Dear colleague,

The melt threshold you want to use for GaAs under a 248 nm pulse takes the thermal diffusivity as constant while the conductivity falls with temperature. Here is where that assumption enters, the first correction when it is dropped, and the size of the correction for a model of your sample.

\medskip\noindent\textbf{Where the assumption enters.}
Take a solid filling $x>0$, initially at temperature $T_0$, with conductivity $K=A/(T-T_k)$, where $A$ and $T_k<T_0$ are fit constants, and with heat capacity $C(T)$ per unit volume. A laterally uniform rectangular pulse has fluence $F$ and duration $\tau$. The reflectivity $R$ is constant, the absorbed light turns into heat at once in the surface plane, and no other heat crosses that plane. During the pulse
\begin{equation}
C\,\partial_tT=\partial_x(K\,\partial_xT),\qquad -K\,\partial_xT\big|_{x=0}=q=\frac{(1-R)F}{\tau}.
\end{equation}
The threshold is the fluence at which the surface reaches the melting temperature $T_m$ at $t=\tau$. The Kirchhoff variable
\begin{equation}
\theta=\int_{T_0}^{T}K(T')\,dT'=A\ln\frac{T-T_k}{T_0-T_k}
\end{equation}
turns the problem into
\begin{equation}\label{eq:kirch}
\partial_t\theta=D\,\partial_x^2\theta,\qquad -\partial_x\theta\big|_{x=0}=q,\qquad D=K/C.
\end{equation}
So far $C(T)$ is arbitrary. The assumption enters at the next step: setting $D$ equal to its initial value $D_0$ makes \eqref{eq:kirch} linear. Its constant-flux solution has the surface value $\theta=2q\sqrt{D_0t/\pi}$, and equating this at $t=\tau$ to $\theta(T_m)$ gives
\begin{equation}\label{eq:F0}
F_0=\frac{A}{1-R}\,\ln\!\left(\frac{T_m-T_k}{T_0-T_k}\right)\sqrt{\frac{\pi\tau}{4D_0}}.
\end{equation}
Since $C=K/D$, this formula presupposes a heat capacity that falls as $1/(T-T_k)$, in step with the conductivity.

\medskip\noindent\textbf{Dropping it.}
Keep $K$ and let
\begin{equation}
C=C_0\left(\frac{T-T_k}{T_0-T_k}\right)^{\epsilon-1},\qquad D=D_0\,e^{-\epsilon\theta/A},\qquad D_0=\frac{A}{C_0(T_0-T_k)}.
\end{equation}
The value $\epsilon=0$ means constant diffusivity, and $\epsilon=1$ means constant heat capacity. For $\epsilon>0$ define
\begin{equation}
w=\frac{\epsilon\theta}{A},\qquad z=\frac{x}{2\sqrt{D_0t}},\qquad s=\frac{\epsilon q\sqrt{D_0t}}{A}.
\end{equation}
Melting begins when $w$ at the surface reaches
\begin{equation}
\lambda=\epsilon\ln\frac{T_m-T_k}{T_0-T_k}=\ln\frac{D_0}{D(T_m)},
\end{equation}
which will be our expansion parameter. Equation \eqref{eq:kirch} becomes $\partial_te^w=D_0\,\partial_x^2w$, or
\begin{equation}\label{eq:scaled}
\partial_z^2w=2\,(s\,\partial_s-z\,\partial_z)\,e^w,\qquad \partial_zw\big|_{z=0}=-2s,
\end{equation}
with $w\to0$ at large $z$. Expand $w=\sum_{n\ge1}s^nf_n(z)$ and write $e^w=1+\sum_{n\ge1}s^n(f_n+N_n)$, so that
\begin{equation}
N_1=0,\qquad N_2=\tfrac12f_1^2,\qquad N_3=f_1f_2+\tfrac16f_1^3.
\end{equation}
With primes for $d/dz$, each power of $s$ gives a linear equation,
\begin{equation}\label{eq:order}
f_n''+2zf_n'-2nf_n=S_n,\qquad S_n=2nN_n-2zN_n',
\end{equation}
with $f_1'(0)=-2$ and $f_n'(0)=0$ for $n\ge2$.

The decaying homogeneous solutions are the repeated integrals of the complementary error function, $h_0=\mathrm{erfc}\,z$ and $h_n=\int_z^\infty h_{n-1}\,dz'$. In particular,
\begin{equation}
h_1=\frac{e^{-z^2}}{\sqrt\pi}-zh_0,\qquad h_2=\frac{h_0-2zh_1}{4},\qquad h_3=\frac{h_1-2zh_2}{6},
\end{equation}
so $h_1(0)=1/\sqrt\pi$ and $h_2(0)=1/4$. The lowest order is $f_1=2h_1$, the constant-diffusivity solution behind \eqref{eq:F0}.

\medskip\noindent\textbf{The first correction.}
Inserting $f_1$ gives the source
\begin{equation}
S_2=2f_1(f_1-zf_1')=\frac{8}{\sqrt\pi}\,e^{-z^2}h_1.
\end{equation}
Apply the left side of \eqref{eq:order}, with $n=2$, to the product $h_0h_2$. Because $h_0$ and $h_2$ solve their own homogeneous equations, what remains is the cross term $2h_0'h_2'=S_2/2$. Hence $2h_0h_2$ is a particular solution. Its slope at the surface is $-3/\sqrt\pi$, while that of $h_2$ is $-1/\sqrt\pi$, so the boundary condition is met by
\begin{equation}
f_2=(2h_0-3)\,h_2,\qquad f_2(0)=-\tfrac14.
\end{equation}
In terms of $y=2s/\sqrt\pi$ the surface value is therefore
\begin{equation}\label{eq:surface}
w\big|_{z=0}=y-\frac{\pi}{16}\,y^2+b\,y^3+\dots,\qquad b=\frac{\pi^{3/2}}{8}f_3(0).
\end{equation}
At the end of the pulse $y=\lambda F/F_0$. Setting \eqref{eq:surface} equal to $\lambda$ and inverting the series gives
\begin{equation}\label{eq:result}
F_{\rm th}=F_0\left[1+\frac{\pi}{16}\,\lambda+c_2\lambda^2+O(\lambda^3)\right],\qquad c_2=\frac{\pi^2}{128}-b.
\end{equation}
The first correction is the fraction $\pi\lambda/16$. It raises the threshold: at the same conductivity, a solid with $\epsilon>0$ stores more heat per kelvin above $T_0$ than the solid that \eqref{eq:F0} describes.

To judge the first correction we need $c_2$, and this follows without solving for $f_3$. Multiply \eqref{eq:order} for $n=3$ by $e^{z^2}h_3$ and integrate by parts twice. The left side reduces to the boundary term $h_3'(0)f_3(0)=-f_3(0)/4$, so
\begin{equation}
f_3(0)=-4\int_0^\infty e^{z^2}h_3\,(6N_3-2zN_3')\,dz.
\end{equation}
The integrand is known from $f_1$ and $f_2$. Quadrature gives $f_3(0)=0.0639$ and $c_2=0.0327$.

\medskip\noindent\textbf{How large it is.}
Take a pulse of 25 ns and $T_0=300$ K. For the wafer I use a model semiconductor with the assumed parameters $A=100$ W/cm, $T_k=100$ K, $T_m=1500$ K, $R=0.6$ at 248 nm, and an assumed constant heat capacity ($\epsilon=1$) of $C_0=1.8$ J\,cm$^{-3}$\,K$^{-1}$. The numbers that follow belong to this model and are not measured properties of GaAs.

The initial diffusivity is $D_0=0.278$ cm$^2$/s. It falls by a factor of 7.0 on the way to $T_m$, so $\lambda=1.95$. Equation \eqref{eq:F0} gives $F_0=129$ mJ/cm$^2$. The first correction adds 38\% and brings the threshold to 179 mJ/cm$^2$. The second-order term adds a further 12\% of $F_0$, about a third of the first, for a total of 195 mJ/cm$^2$ through order $\lambda^2$.

These percentages depend on the inputs through $\lambda$, which contains neither $A$, $C_0$, $R$ nor $\tau$. Preheating reduces them. For $T_0=800$ K, with $D_0$ and $F_0$ evaluated at that temperature, $\lambda=0.693$ and the two terms are 14\% and 1.6\%.

\medskip\noindent\textbf{Consequences for your analysis.}
You can absorb the first correction by choosing the temperature at which the diffusivity is evaluated. Replacing $D_0$ in \eqref{eq:F0} by its value at $\theta=p\,\theta(T_m)$ multiplies $F_0$ by $e^{p\lambda/2}$. This matches \eqref{eq:result} to first order when $p=\pi/8$, that is, at
\begin{equation}
T_*=T_k+(T_0-T_k)\left(\frac{T_m-T_k}{T_0-T_k}\right)^{\pi/8},
\end{equation}
whatever the value of $\epsilon$. The threshold then reads
\begin{equation}\label{eq:star}
F_{\rm th}=F_*\left[1+\left(c_2-\frac{\pi^2}{512}\right)\lambda^2+O(\lambda^3)\right],\qquad F_*=F_0\,e^{\pi\lambda/16}.
\end{equation}
For the model starting at 300 K, $T_*=529$ K and $F_*=190$ mJ/cm$^2$. The remaining second-order term is 5.1\% and gives 199 mJ/cm$^2$; the difference from the 195 mJ/cm$^2$ above comes from terms of order $\lambda^3$ and higher, which the two truncations treat differently. Evaluating the diffusivity at $T_m$ instead would give 342 mJ/cm$^2$, well above both.

The series \eqref{eq:result} through first and second order is compared in the figure with $F_*$, alone and with its second-order term from \eqref{eq:star}; divided by $F_0$, all four depend only on $\lambda$. They leave the constant-diffusivity value $F_{\rm th}/F_0=1$ with the common slope $\pi/16$ and separate as $\lambda$ grows. At the marked $\lambda=1.95$ of the unheated model, the two second-order forms give 1.51 and 1.54, closer to each other than the 1.38 and 1.47 obtained without the second-order terms.

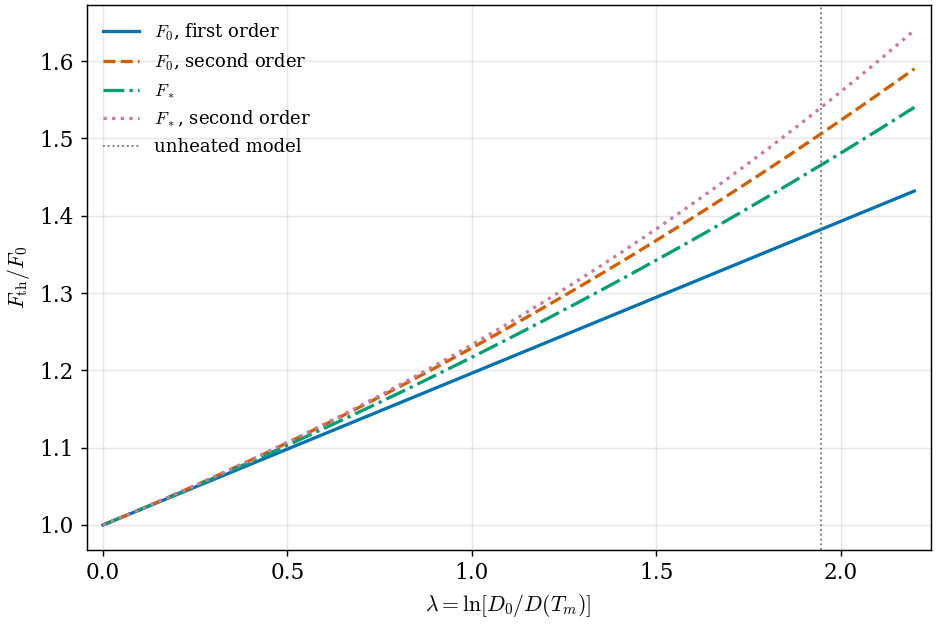

Finally, a scan of pulse duration cannot reveal the correction. Equation \eqref{eq:scaled} contains no parameter, so melting begins at a value of $s$ fixed by $\lambda$. Since $s=\epsilon(1-R)F\sqrt{D_0/\tau}/A$ at the end of the pulse, $F_{\rm th}\propto\sqrt\tau$ holds at every order in $\lambda$, just as in \eqref{eq:F0}. A fit of \eqref{eq:F0} to such a scan, with the diffusivity as the free parameter, would return $D_0(F_0/F_{\rm th})^2$. With the second-order threshold from \eqref{eq:result}, the model gives 0.12 cm$^2$/s for this fitted value, or 44\% of the diffusivity of the unheated solid.

\medskip\noindent With best regards